# Carrier film and pad in series: how wafer thickness variation becomes pressure error

Dear colleague,

A wafer that is thicker in one place than in another is pressed harder where it is thick. For a rigid carrier, with film stiffness $k_f$ and pad stiffness $k_p$ per unit area, the long-wavelength pressure error is

$$\delta p=K\,\tau,\qquad K=\frac{k_f k_p}{k_f+k_p},$$

where $\tau$ is the thickness measured from its mean, and also from its best-fit plane if the carrier can tilt freely. Below I derive this, find what "long wavelength" means, and work out the case of an oxide wafer on a hard pad with a foam subpad.

## Premises and conventions

From top to bottom the stack is: carrier plate, carrier film, wafer, pad, platen. Pressure and compression are positive when the layers are squeezed. I assume the following.

1. The carrier plate and the platen are rigid and flat.
2. The film and the pad have uniform free thicknesses $L_f$ and $L_p$. Each responds linearly, at once and locally: a compression $u$ at a point needs a pressure $ku$ at that point. Neither layer carries load sideways, by shear or by bending.
3. The wafer, including its oxide, does not compress. Its thickness is $t(x,y)$.
4. The wafer touches the film and the pad everywhere.
5. The total force on the wafer is held fixed, so its mean pressure $\bar p$ is fixed.
6. At first, wafer bending carries no load. I put the bending stiffness back in later.

The unit of $k$ is pressure per length. A uniform layer of thickness $h$ and confined compression modulus $M$ has strain $u/h$ and pressure $Mu/h$, so $k=M/h$.

## Two layers, one pressure

Let $H(x,y)$ be the distance between carrier plate and platen. The compressed film, the wafer and the compressed pad fill it:

$$(L_f-u_f)+t+(L_p-u_p)=H .$$

Solving for the total compression gives

$$u_f+u_p=t+L_f+L_p-H. \tag{1}$$

By premise 6, each small piece of wafer is in balance under the pressures on its two faces alone. These pressures are therefore equal:

$$k_f u_f=k_p u_p=p. \tag{2}$$

Hence $u_f=p/k_f$ and $u_p=p/k_p$. Putting these into (1) gives

$$p\left(\frac1{k_f}+\frac1{k_p}\right)=t+L_f+L_p-H,$$

and therefore

$$p=K\,(t+L_f+L_p-H),\qquad \frac1K=\frac1{k_f}+\frac1{k_p}. \tag{3}$$

The compliances $1/k$ add because the layers share one pressure and their compressions add.

## What the fixed load does

Suppose first that the carrier stays parallel to the platen, so that $H$ is a constant. Averaging (3) over the wafer gives

$$\bar p=K\,(\bar t+L_f+L_p-H).$$

The carrier height adjusts until this equals the imposed mean pressure. Subtracting the average from (3) removes $H$ and the free thicknesses:

$$p-\bar p=K\,(t-\bar t). \tag{4}$$

A wafer that is thicker by the same amount everywhere thus has no pressure error. The carrier rises by that amount.

Now let the carrier tilt freely about a pivot that leaves the contact pressure with no moment about the wafer centre. With the origin there, write $H=H_0+\alpha x+\beta y$. On a circular wafer of radius $R$, the averages of $x$ and $y$ vanish, so the same subtraction gives

$$p-\bar p=K\,(t-\bar t-\alpha x-\beta y).$$

The moment condition $\int x\,(p-\bar p)\,dA=0$ fixes $\alpha$. The integral of $xy$ over the disc vanishes, and that of $x^2$ is $\pi R^4/4$. Therefore

$$\alpha=\frac{4}{\pi R^4}\int x\,(t-\bar t)\,dA,$$

and $\beta$ follows on replacing $x$ by $y$. These are the slopes of the least-squares plane through the thickness map. The carrier follows a wedge-shaped wafer by tilting, and the wedge causes no pressure error.

Both cases are covered by one statement:

$$\boxed{\;\delta p\equiv p-\bar p=\frac{k_fk_p}{k_f+k_p}\,\tau\;} \tag{5}$$

Here $\tau=t-\bar t$ for a carrier held parallel, and $\tau=t-\bar t-\alpha x-\beta y$ for one that tilts freely.

## Which layer sets the error?

Call the smaller stiffness $k_<$ and the larger one $k_>$. Then

$$K=\frac{k_<}{1+k_</k_>}.$$

The denominator lies above 1 and is at most 2, so $K$ lies between half the softer stiffness and the whole of it. The softer layer fixes the scale of the error. It fixes the value by itself in the limit $k_</k_>\to0$.

The effect of a change of film follows from differentiating $\ln K$:

$$\frac{\partial\ln K}{\partial\ln k_f}=\frac{K}{k_f}=\frac{k_p}{k_f+k_p}. \tag{6}$$

The corresponding number for the pad is $K/k_p$, and the two add to 1. The softer layer has the larger share. The same shares tell where the thickness variation goes: the film takes up $\delta p/k_f=(K/k_f)\,\tau$ and the pad takes up $(K/k_p)\,\tau$.

A stacked pad fits in without a new argument. Its hard sheet, of stiffness $k_h$, and its foam subpad, of stiffness $k_s$, carry the same pressure, and their compressions add. Hence

$$\frac1{k_p}=\frac1{k_h}+\frac1{k_s},\qquad
\frac1K=\frac1{k_f}+\frac1{k_h}+\frac1{k_s}. \tag{7}$$

Each of the three layers has the share $K/k_i$, and the shares again add to 1.

## How long is a long wavelength?

Now I drop premise 6 and let the wafer resist bending. Take an unbounded wafer with a thickness variation $\tau=a\cos qx$ of wavelength $\lambda=2\pi/q$, under a carrier held parallel. When the wafer is free of load, let its front face stand out towards the pad by $f\cos qx$ and its back face towards the carrier by $g\cos qx$. Then $a=f+g$.

Under load the wafer moves towards the carrier by a further $y(x)=Y\cos qx$. Relative to the uniform state, the compressions change by

$$\delta u_f=(g+Y)\cos qx,\qquad \delta u_p=(f-Y)\cos qx .$$

I treat the wafer as a thin elastic plate bent by normal loads alone, with small slopes. Its bending stiffness is $D=E'h_w^3/12$, where $h_w$ is the mean thickness and $E'=E/(1-\nu^2)$ is the plate modulus, formed from Young's modulus $E$ and Poisson's ratio $\nu$. The uniform pressures on the two faces cancel, so $Y$ is of first order in $f$ and $g$. The variation of $D$ with thickness then enters at second order, and I drop it.

The pad pushes the wafer towards the carrier and the film pushes it back. The plate equation is

$$D\,\frac{d^4y}{dx^4}=k_p\,\delta u_p-k_f\,\delta u_f .$$

Four derivatives of $\cos qx$ give $q^4\cos qx$. With $B=Dq^4$, the common cosine cancels:

$$BY=k_p(f-Y)-k_f(g+Y)
\quad\Longrightarrow\quad
Y=\frac{k_pf-k_fg}{k_f+k_p+B}.$$

The amplitude $P$ of the pressure at the polished face is $k_p(f-Y)$. Over the common denominator, the terms $k_pf$ cancel, which leaves

$$P=\frac{k_p\,[\,k_f a+Bf\,]}{k_f+k_p+B}. \tag{8}$$

As $q\to0$ the bending term $B$ vanishes and $P\to Ka$, which is (5). In this limit $f$ and $g$ enter through their sum alone. A wafer that is bowed but uniformly thick has $g=-f$ and $a=0$, so its long-wavelength pressure error tends to zero.

For $a\neq0$, dividing (8) by $Ka$ and subtracting 1 gives the relative correction:

$$\frac{P}{Ka}-1=\frac{B}{k_f+k_p+B}\left[\frac fa\,\frac{k_f+k_p}{k_f}-1\right]. \tag{9}$$

If $f/a$ lies between 0 and 1, the bracket runs from $-1$ to $k_p/k_f$. The correction is then small when $B/(k_f+k_p)$ is small and $k_p/k_f$ is of order one. In terms of a length,

$$\frac{B}{k_f+k_p}=\left(\frac{\lambda_b}{\lambda}\right)^4,\qquad
\lambda_b=2\pi\left(\frac{D}{k_f+k_p}\right)^{1/4}. \tag{10}$$

"Long" therefore means long compared with $\lambda_b$, and the fourth power makes the change-over steep.

## From pressure to oxide removal

Take Preston's law with the same coefficient and the same relative speed at every point of the wafer, so that the removal rate is proportional to the local pressure. Let $X$ be the mean depth removed. While $X$ grows by $dX$, a point loses the depth $(p/\bar p)\,dX$, and its excess over the mean loss is $(\delta p/\bar p)\,dX$. In the long-wavelength limit (5), this gives

$$\frac{d\tau}{dX}=-\frac{K}{\bar p}\,\tau
\quad\Longrightarrow\quad
\tau(X)=\tau_0\,e^{-KX/\bar p}. \tag{11}$$

The thick places lose more, which slowly evens out the total thickness. The excess removal is

$$\tau_0-\tau(X)=\tau_0\left(1-e^{-KX/\bar p}\right). \tag{12}$$

If the oxide was uniform at the start and is not polished through, it ends thinner by this amount where $\tau_0$ is positive, and thicker where $\tau_0$ is negative. The price of a more even wafer is a less even oxide.

## An oxide wafer on a stacked pad

Consider a model of your setting, with these assumed layer parameters:

| Layer | Assumed modulus $M$ (MPa) | Assumed thickness $h$ (mm) | Stiffness $M/h$ (kPa/µm) |
|---|---:|---:|---:|
| Carrier film | 1.5 | 0.5 | 3 |
| Hard pad sheet | 150 | 1.5 | 100 |
| Foam subpad | 6 | 1.5 | 4 |

The mean pressure is 30 kPa. The thickness variation is a cosine of amplitude 1 µm and wavelength 150 mm, treated as part of an unbounded wafer under a parallel carrier.

**Stiffness.** Equation (7) gives $k_p=$ 3.85 kPa/µm for the stacked pad and $K=$ 1.69 kPa/µm for the whole series.

**Pressure error.** By (5), the amplitude is $Ka=$ 1.69 kPa, or 5.62 % of the mean pressure. The thick crests are pressed harder by this amount and the thin troughs are pressed less by the same amount.

**Shares.** The film takes up 56.2 % of the thickness variation, the subpad 42.1 % and the hard sheet 1.69 %. Halving the film modulus would lower the pressure error to 3.60 % of the mean. Halving the hard-sheet modulus instead would leave it at 5.52 %. In this model, the film and the foam are the layers to work on.

**Bending.** For a wafer 775 µm thick with an assumed plate modulus $E'=$ 160 GPa, equation (10) gives $\lambda_b=$ 34.5 mm. Let the free wafer have a flat back, so that $f=a$ and $g=0$. Equation (9) then changes the pressure amplitude by 0.357 %, which is below one percent, so the long-wavelength formula serves here. The pressure amplitudes on both faces are smaller than the mean pressure, so contact is kept everywhere, as premise 4 requires.

The wavelength $\lambda$ is varied in the plot of the pressure amplitude $P$ at the polished face, equation (8), for a free wafer with a flat back ($f=a$) and for one with a flat front ($f=0$); the layers of the table, the wafer's bending stiffness and $a=$ 1 µm are held fixed. Well above $\lambda_b$ both curves settle on the long-wavelength value $Ka$. Towards short wavelengths they part steeply: the error grows if the thickness variation is on the polished face and dies out if it is on the back.

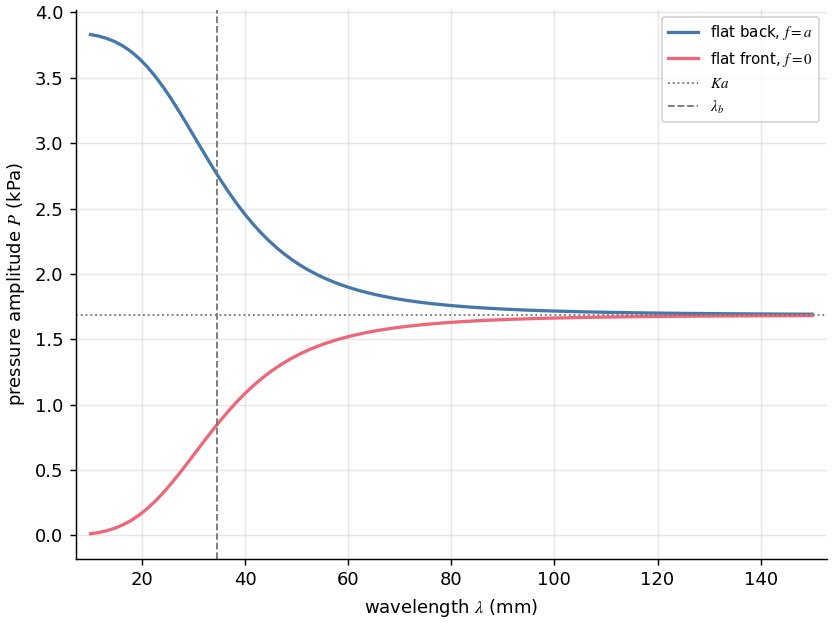

**Oxide.** After a mean removal of 1 µm, equation (12) gives an excess removal of 54.6 nm at the crests. If the oxide was uniform at the start and thick enough not to be polished through, its remaining thickness varies by 109 nm from trough to crest, and it is thinnest where the wafer was thickest.